# Spreading and chirp of a free Gaussian wave packet

A particle released from a trap is described by a wave packet whose width grows with time and whose phase acquires a term quadratic in position, called the chirp. The derivation below obtains both from the Schrödinger equation and connects the chirp with the covariance of position and momentum. It then finds the initial width that makes an unchirped packet narrowest after a prescribed flight time.

## 1. Premises and conventions

The results hold under the following premises.

1. The particle is nonrelativistic, has mass $m$, and is described along one Cartesian axis by a normalized wave function $\psi(x,t)$ that obeys $i\hbar\,\partial_t\psi=H\psi$. The momentum operator is $p=-i\hbar\,\partial_x$, so that $[x,p]=i\hbar$.
2. For $t>0$ the particle is free, with $H=p^2/2m$. No force, collision or measurement acts on it during the flight.
3. Every wave function considered is smooth and decays fast enough at large $|x|$ for its second moments to be finite and for boundary terms to vanish in integrations by parts.
4. At $t=0$ the packet has minimum uncertainty, as defined in Section 3. Sections 7 and 8 drop this premise.
5. Where a trap is mentioned, the particle occupies the ground state of the potential $\tfrac12 m\omega^2x^2$ for $t<0$, and this potential is switched off instantaneously at $t=0$. The trap frequency is $\nu=\omega/2\pi$.

The average of an operator $O$ is $\langle O\rangle=\int\psi^*O\psi\,dx$, and all integrals run over the whole real line. With $\bar x=\langle x\rangle$ and $\bar p=\langle p\rangle$, the position variance, momentum variance and covariance are

$$
s^2=\langle x^2\rangle-\bar x^2,\qquad
\sigma_p^2=\langle p^2\rangle-\bar p^2,\qquad
C=\tfrac12\langle xp+px\rangle-\bar x\,\bar p. \tag{1}
$$

The word *width* means $s$, the root-mean-square (rms) width of the probability density $\rho=|\psi|^2$. The symmetrized product in $C$ is a Hermitian operator, which makes $C$ real.

We write the wave function as $\psi=Ae^{i\theta}$ with a real amplitude $A$ and a real phase $\theta$, so that $\rho=A^2$. A prime denotes $\partial/\partial x$. The slope $\theta'$ is the *local wavenumber*, and the curvature $\kappa=\theta''$ is the *chirp*. A positive chirp thus means that the local wavenumber increases with $x$. A packet is *unchirped* if its phase is linear in $x$.

Two Gaussian integrals are needed. For complex $a$ and $b$ with $\operatorname{Re}a>0$, and with the principal square root,

$$
\int e^{-ay^2+by}\,dy=\sqrt{\frac{\pi}{a}}\;e^{b^2/4a}. \tag{2}
$$

Setting $b=0$ and $a=1/2s^2$ in (2) and in its derivative with respect to $a$ gives

$$
\int\frac{e^{-y^2/2s^2}}{\sqrt{2\pi s^2}}\,dy=1,\qquad
\int y^2\,\frac{e^{-y^2/2s^2}}{\sqrt{2\pi s^2}}\,dy=s^2. \tag{3}
$$

The width of a Gaussian density can therefore be read from its exponent.

## 2. How the phase enters the moments

Applying the momentum operator to $\psi=Ae^{i\theta}$ gives

$$
p\psi=\left(\hbar\theta'A-i\hbar A'\right)e^{i\theta}.
$$

Multiply by $\psi^*$ and integrate. The imaginary term contains $AA'=\tfrac12(A^2)'$, whose integral vanishes by premise 3. What remains is $\bar p=\int\rho\,\hbar\theta'\,dx$: the mean momentum is $\hbar$ times the mean local wavenumber.

The covariance is the real part of $\int\psi^*(x-\bar x)(p-\bar p)\psi\,dx$, because $xp$ and $px$ have complex-conjugate averages. The momentum variance is the integral of $|(p-\bar p)\psi|^2$. Inserting the expression for $p\psi$ into each gives

$$
C=\int\rho\,(x-\bar x)(\hbar\theta'-\bar p)\,dx,\qquad
\sigma_p^2=\hbar^2\int A'^2\,dx+\int\rho\,(\hbar\theta'-\bar p)^2\,dx. \tag{4}
$$

Now let the chirp be independent of $x$. The function $\hbar\theta'$ is then a straight line of slope $\hbar\kappa$ and mean $\bar p$, so that $\hbar\theta'-\bar p=\hbar\kappa(x-\bar x)$. The first relation in (4) becomes

$$
C=\hbar\kappa s^2. \tag{5}
$$

In particular, an unchirped packet has zero covariance, whatever the shape of its amplitude.

If the density is also Gaussian, then $A'=-(x-\bar x)A/2s^2$, and (3) gives $\int A'^2\,dx=1/4s^2$. The second relation in (4) becomes

$$
\sigma_p^2=\frac{\hbar^2}{4s^2}+\hbar^2\kappa^2s^2. \tag{6}
$$

The first term comes from the finite extent of the envelope, and the second from the variation of the local wavenumber across it.

## 3. The initial packet

### Minimum uncertainty fixes the shape

Define the functions $f=(x-\bar x)\psi$ and $g=(p-\bar p)\psi$, whose norms are $s$ and $\sigma_p$. An operator product equals its symmetrized part plus half the commutator, so

$$
\int f^*g\,dx=C+\frac{i\hbar}{2}.
$$

The Cauchy–Schwarz inequality states that the modulus of this integral cannot exceed the product of the two norms. Hence

$$
s^2\sigma_p^2\ \ge\ C^2+\frac{\hbar^2}{4}, \tag{7}
$$

with equality if and only if $g=\lambda f$ for some complex constant $\lambda$.

A *minimum-uncertainty packet* is one with $s\sigma_p=\hbar/2$. By (7) it must have $C=0$ and $g=\lambda f$. Multiplying the latter relation by $f^*$ and integrating gives $\lambda s^2=i\hbar/2$, which fixes $\lambda$.

Place the origin at the center of the initial packet, call its width $s_0$, and write its mean momentum as $\hbar k_0$. The condition $g=\lambda f$ is then the first-order differential equation

$$
\psi'=\left(ik_0-\frac{x}{2s_0^2}\right)\psi.
$$

Integrating it, normalizing with (3) and choosing the constant phase to be zero gives

$$
\psi(x,0)=(2\pi s_0^2)^{-1/4}\exp\left(-\frac{x^2}{4s_0^2}+ik_0x\right). \tag{8}
$$

A minimum-uncertainty packet is therefore an unchirped Gaussian, with $\sigma_p=\hbar/2s_0$.

### A harmonic trap prepares such a packet

In the trap, the mean energy of any state is

$$
E=\frac{\sigma_p^2+\bar p^2}{2m}+\frac{m\omega^2}{2}\left(s^2+\bar x^2\right).
$$

Dropping the nonnegative terms in $\bar p^2$ and $\bar x^2$, using $\sigma_p\ge\hbar/2s$ from (7), and completing the square gives

$$
E\ \ge\ \frac{\hbar^2}{8ms^2}+\frac{m\omega^2s^2}{2}
=\frac{\hbar\omega}{2}+\frac{m}{2}\left(\omega s-\frac{\hbar}{2ms}\right)^2.
$$

The lowest energy, $\hbar\omega/2$, is reached by a minimum-uncertainty packet with $\bar x=\bar p=0$ for which the last bracket vanishes. The ground state is thus (8) with

$$
k_0=0,\qquad s_0=\sqrt{\frac{\hbar}{2m\omega}}. \tag{9}
$$

At the switch-off, $\partial_t\psi=H\psi/i\hbar$ stays finite, so $\psi$ does not change during an interval of zero length. The ground state is therefore the initial state of the free flight.

## 4. Free propagation

The plane wave $e^{ikx}$ is an eigenfunction of $p^2/2m$ with energy $\hbar^2k^2/2m$. In free flight it is multiplied by the phase factor $e^{-i\hbar k^2t/2m}$. Since the Schrödinger equation is linear, we can decompose the packet into plane waves, advance each one, and add them again.

**Decomposition.** Apply (2) to the Fourier transform of (8), with $a=1/4s_0^2$ and $b=-i(k-k_0)$:

$$
\phi(k)=\frac{1}{\sqrt{2\pi}}\int\psi(x,0)\,e^{-ikx}\,dx
=\left(\frac{2s_0^2}{\pi}\right)^{1/4}e^{-s_0^2(k-k_0)^2}. \tag{10}
$$

**Advance in time.** The wave function at time $t$ is

$$
\psi(x,t)=\frac{1}{\sqrt{2\pi}}\int\phi(k)\exp\left(ikx-\frac{i\hbar k^2t}{2m}\right)dk. \tag{11}
$$

The time-dependent factor has modulus one. The momentum distribution therefore keeps its initial form, and $\sigma_p=\hbar/2s_0$ holds throughout the flight.

**Recombination.** Introduce the wavenumber offset $q=k-k_0$, the velocity $v=\hbar k_0/m$ and the moving coordinate $\xi=x-vt$. Expanding $k^2=(k_0+q)^2$ separates the phase in (11) into three parts:

$$
kx-\frac{\hbar k^2t}{2m}=\theta_0+q\xi-\frac{\hbar t}{2m}q^2,\qquad
\theta_0=k_0x-\frac{\hbar k_0^2t}{2m}.
$$

The carrier phase $\theta_0$ is independent of $q$ and comes out of the integral. The term in $q^2$ combines with the exponent of (10) to give $-(s_0^2+i\hbar t/2m)\,q^2$. Define the *spreading time* $t_s$ and the scaled time $\tau$ by

$$
t_s=\frac{2ms_0^2}{\hbar},\qquad \tau=\frac{t}{t_s}. \tag{12}
$$

The remaining integral has the form (2) with $a=s_0^2(1+i\tau)$ and $b=i\xi$. The condition $\operatorname{Re}a>0$ is met because $\operatorname{Re}a=s_0^2$. Collecting the prefactors gives

$$
\psi(x,t)=\frac{(2\pi s_0^2)^{-1/4}}{\sqrt{1+i\tau}}
\exp\left(-\frac{\xi^2}{4s_0^2(1+i\tau)}+i\theta_0\right). \tag{13}
$$

At $t=0$ this reduces to (8). To separate amplitude and phase at later times, use

$$
\frac{1}{1+i\tau}=\frac{1-i\tau}{1+\tau^2},\qquad
\frac{1}{\sqrt{1+i\tau}}=\frac{e^{-\frac{i}{2}\arctan\tau}}{(1+\tau^2)^{1/4}}. \tag{14}
$$

The real part of the exponent in (13) then determines the width, and the imaginary part determines the chirp.

## 5. The width

The squared modulus of (13) is

$$
\rho(x,t)=\frac{1}{\sqrt{2\pi s_0^2(1+\tau^2)}}\exp\left(-\frac{\xi^2}{2s_0^2(1+\tau^2)}\right).
$$

Comparison with (3) shows that this is a normalized Gaussian centered at $\bar x=vt$, with variance

$$
\boxed{\,s(t)^2=s_0^2(1+\tau^2)=s_0^2+\left(\frac{\hbar t}{2ms_0}\right)^2\,} \tag{15}
$$

The mean velocity does not appear in (15), so a moving packet spreads at the same rate as one at rest.

The second term contains the rms velocity spread

$$
\sigma_v=\frac{\sigma_p}{m}=\frac{\hbar}{2ms_0}=\frac{s_0}{t_s}. \tag{16}
$$

Thus $s^2=s_0^2+(\sigma_vt)^2$: the initial width and the distance $\sigma_vt$ add in quadrature. They are equal at $t=t_s$, when the width has grown by the factor $\sqrt2$.

The inequality $\sqrt{1+y}\le1+y/2$ for $y\ge0$, applied with $y=\tau^2$ and with $y=1/\tau^2$, gives

$$
1\le\frac{s}{s_0}\le1+\frac{\tau^2}{2},\qquad
1\le\frac{s}{\sigma_vt}\le1+\frac{1}{2\tau^2}.
$$

For $t\ll t_s$ the width therefore stays close to $s_0$, and for $t\gg t_s$ it approaches the straight line $\sigma_vt$. Halving $s_0$ doubles the slope of this line and divides the spreading time by four.

For release from a trap, inserting (9) into (12) and (15) gives

$$
t_s=\frac1\omega,\qquad s(t)=s_0\sqrt{1+\omega^2t^2}. \tag{17}
$$

The expansion factor $s/s_0$ is then set by $\omega t$ and is independent of the mass.

## 6. The chirp and the covariance

By (14) and (15), the phase of (13) is

$$
\theta(x,t)=\theta_0+\frac{\tau\,\xi^2}{4s(t)^2}-\frac12\arctan\tau. \tag{18}
$$

The first term is linear in $x$ and the last is independent of $x$. The middle term is the quadratic phase, which amounts to $\tau/4$ radians at one rms width from the center. Differentiating (18) twice with respect to $x$ gives

$$
\theta'=k_0+\kappa\xi,\qquad
\kappa(t)=\frac{\tau}{2s(t)^2}=\frac{1}{2s_0^2}\,\frac{\tau}{1+\tau^2}. \tag{19}
$$

The chirp is independent of $x$, so (5) applies. The factors $s^2$ cancel and leave

$$
\boxed{\,C(t)=\tfrac12\langle xp+px\rangle-\langle x\rangle\langle p\rangle=\frac{\hbar\tau}{2}=\frac{\hbar^2t}{4ms_0^2}\,} \tag{20}
$$

The covariance grows linearly with time, whereas the chirp passes through a maximum. Since $1+\tau^2\ge2\tau$, with equality at $\tau=1$, the largest chirp is $1/4s_0^2$ and occurs at $t=t_s$. Afterward the variance $s^2$ grows faster than $C$, and $\kappa$ falls toward $m/\hbar t$.

### The chirp as a velocity gradient

The probability current is $j=(\hbar/m)\operatorname{Im}(\psi^*\psi')=\rho\,\hbar\theta'/m$. The probability therefore flows with the local velocity $u=j/\rho=\hbar\theta'/m$. Inserting (19) and (12) gives

$$
u=v+\frac{\hbar\kappa}{m}\,\xi=v+\frac{t}{t^2+t_s^2}\,\xi. \tag{21}
$$

For $t>0$ the local velocity exceeds $v$ on the side $\xi>0$ and lies below $v$ on the side $\xi<0$, so both sides move away from the center. By (15), the coefficient of $\xi$ equals $s^{-1}\,ds/dt$. A point that moves with the flow thus keeps a constant ratio $\xi/s$, and the packet stretches uniformly.

### The uncertainty product

Combining (15) and (20) with $\sigma_p=\hbar/2s_0$ gives

$$
s\,\sigma_p=\frac{\hbar}{2}\sqrt{1+\tau^2},\qquad
s^2\sigma_p^2-C^2=\frac{\hbar^2}{4}. \tag{22}
$$

The product $s\sigma_p$ rises above $\hbar/2$, but (7) remains an equality because the covariance accounts for the whole increase. The correlation coefficient of position and momentum is

$$
r=\frac{C}{s\,\sigma_p}=\frac{\tau}{\sqrt{1+\tau^2}}, \tag{23}
$$

which rises from zero toward one. By (5), the chirp term in (6) equals $C^2/s^2=r^2\sigma_p^2$. During the flight the constant momentum variance thus passes from the envelope term to the chirp term, which holds the fraction $r^2$.

## 7. The moments of a packet of any shape

Now drop premise 4 and allow any initial state, with width $s_0$, momentum spread $\sigma_p$ and covariance $C_0$. In the Heisenberg picture the state is fixed and each operator obeys $dO/dt=(i/\hbar)[H,O]$. With $H=p^2/2m$ and $[p^2,x]=-2i\hbar p$, this gives $dp/dt=0$ and $dx/dt=p/m$. The solutions are

$$
p(t)=p(0),\qquad x(t)=x(0)+\frac{t}{m}\,p(0).
$$

Subtract the averages and call the initial deviations $\delta x$ and $\delta p$. Keeping the order of the operators, the squared position deviation at time $t$ is

$$
\left(\delta x+\frac tm\,\delta p\right)^2=\delta x^2+\frac tm\,(\delta x\,\delta p+\delta p\,\delta x)+\frac{t^2}{m^2}\,\delta p^2.
$$

Averaging this expression, and likewise the symmetrized product of $\delta x+t\,\delta p/m$ with $\delta p$, gives

$$
s(t)^2=s_0^2+\frac{2C_0}{m}\,t+\frac{\sigma_p^2}{m^2}\,t^2,\qquad
C(t)=C_0+\frac{\sigma_p^2}{m}\,t. \tag{24}
$$

For $C_0=0$ and $\sigma_p=\hbar/2s_0$, these relations reproduce (15) and (20) without the Fourier integral. Differentiating the first and comparing with the second gives

$$
\frac{d(s^2)}{dt}=\frac{2C}{m}.
$$

A free packet therefore expands while its covariance is positive and contracts while it is negative.

## 8. The smallest width after a given flight time

Fix a flight time $T>0$ and ask which unchirped initial packet is narrowest at that time. An unchirped packet has $C_0=0$ by (5) and $\sigma_p\ge\hbar/2s_0$ by (7). Inserting both into (24) and completing the square gives

$$
s(T)^2\ \ge\ s_0^2+\left(\frac{\hbar T}{2ms_0}\right)^2
=\frac{\hbar T}{m}+\left(s_0-\frac{\hbar T}{2ms_0}\right)^2. \tag{25}
$$

The inequality becomes an equality for a minimum-uncertainty packet, which is the Gaussian (8). The last bracket vanishes when $s_0^2=\hbar T/2m$. Among unchirped packets of any shape, the smallest width at time $T$ and the initial width that attains it are therefore

$$
\boxed{\,s_{\min}=\sqrt{\frac{\hbar T}{m}},\qquad s_{0,\mathrm{opt}}=\sqrt{\frac{\hbar T}{2m}}\,} \tag{26}
$$

By (12), the optimal packet has $t_s=T$, and it widens by the factor $\sqrt2$ during the flight. By (17), the trap that prepares it has $\omega=1/T$, or $\nu_{\mathrm{opt}}=1/2\pi T$.

To find the cost of missing the optimum, write $s_0=\eta\,s_{0,\mathrm{opt}}$ in (15):

$$
\frac{s(T)}{s_{\min}}=\sqrt{\frac{\eta^2+\eta^{-2}}{2}}. \tag{27}
$$

This ratio is unchanged when $\eta$ is replaced by $1/\eta$. Starting too narrow by some factor gives the same final width as starting too wide by that factor.

### Why the packet must be unchirped

Multiply (8) by $e^{i\kappa_0x^2/2}$, which gives it an initial chirp $\kappa_0$ and leaves its density unchanged. Equations (5) and (6) supply $C_0=\hbar\kappa_0s_0^2$ and $\sigma_p^2=\hbar^2/4s_0^2+\hbar^2\kappa_0^2s_0^2$. Then (24) becomes

$$
s(t)^2=s_0^2\left(1+\frac{\hbar\kappa_0t}{m}\right)^2+\left(\frac{\hbar t}{2ms_0}\right)^2. \tag{28}
$$

The negative chirp $\kappa_0=-m/\hbar T$ removes the first term at $t=T$ and leaves $s(T)=\hbar T/2ms_0$. This is below $s_{\min}$ whenever $s_0>s_{\min}/2$. The bound (26) therefore does not extend to chirped packets.

## 9. Numerical illustration: a sodium atom released from a trap

Take a sodium atom of mass 22.99 amu in the ground state of a harmonic trap of frequency 10 kHz, and let it fly for a time $T$ = 1 ms after release. The atom is treated as a point particle, and $x$ is its position along a horizontal principal axis of the trap, so that gravity has no component along $x$. The Hamiltonian is a sum of terms for the three axes and the ground state is a product of three factors, so the motion along $x$ can be treated separately under the premises of Section 1.

**Initial packet.** Equation (9) gives an initial width $s_0$ = 148 nm. By (12) the spreading time is $t_s$ = 15.9 µs, and by (16) the velocity spread is $\sigma_v$ = 9.32 mm/s.

**Free flight.** The table follows from (12), (15), (19) and (20). Its second row is $t=t_s$, where the chirp has its maximum.

| $t$ (ms) | $\tau$ | $s$ (µm) | $\kappa$ (rad/µm²) | $C/\hbar$ |
|---|---|---|---|---|
| 0 | 0 | 0.148 | 0 | 0 |
| 0.0159 | 1 | 0.210 | 11.4 | 1/2 |
| 0.05 | 3.14 | 0.489 | 6.57 | 1.57 |
| 0.2 | 12.6 | 1.87 | 1.80 | 6.28 |
| 1 | 62.8 | 9.32 | 0.362 | 31.4 |

At the end of the flight the packet is 62.8 times as wide as at release. At one rms width from the center, the quadratic phase in (18) is 15.7 rad, and the outward flow velocity from (21) is 9.31 mm/s. The correlation coefficient (23) has reached $r$ = 0.99987.

**Narrowest packet for this flight time.** Equation (26) gives $s_{\min}$ = 1.66 µm, reached from an initial width of 1.18 µm. The 10 kHz trap prepares a narrower packet than this, with $\eta$ = 0.126, and by (27) its final width is 5.61 times the minimum. Lowering the trap frequency to $\nu_{\mathrm{opt}}$ = 159 Hz prepares the optimal packet and reduces the width after 1 ms from 9.32 µm to 1.66 µm.

The minimization that leads to (26) balances the initial width against the rate of spreading, as the figure shows by comparing the width (15) of the sodium atom released from traps of 10 kHz, 1 kHz and 159 Hz with the bound $\sqrt{\hbar t/m}$, on logarithmic axes. Each width stays near $s_0$ at first and then approaches $\sigma_vt$, so the packet that starts narrowest ends widest. Each curve touches the bound only at its own spreading time $t_s=1/\omega$, which for the 159 Hz trap is the chosen flight time $T$ = 1 ms.

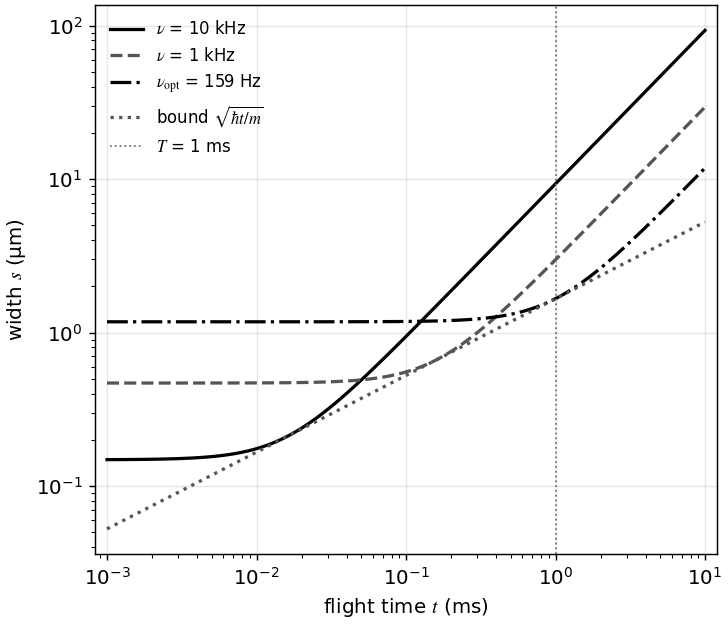

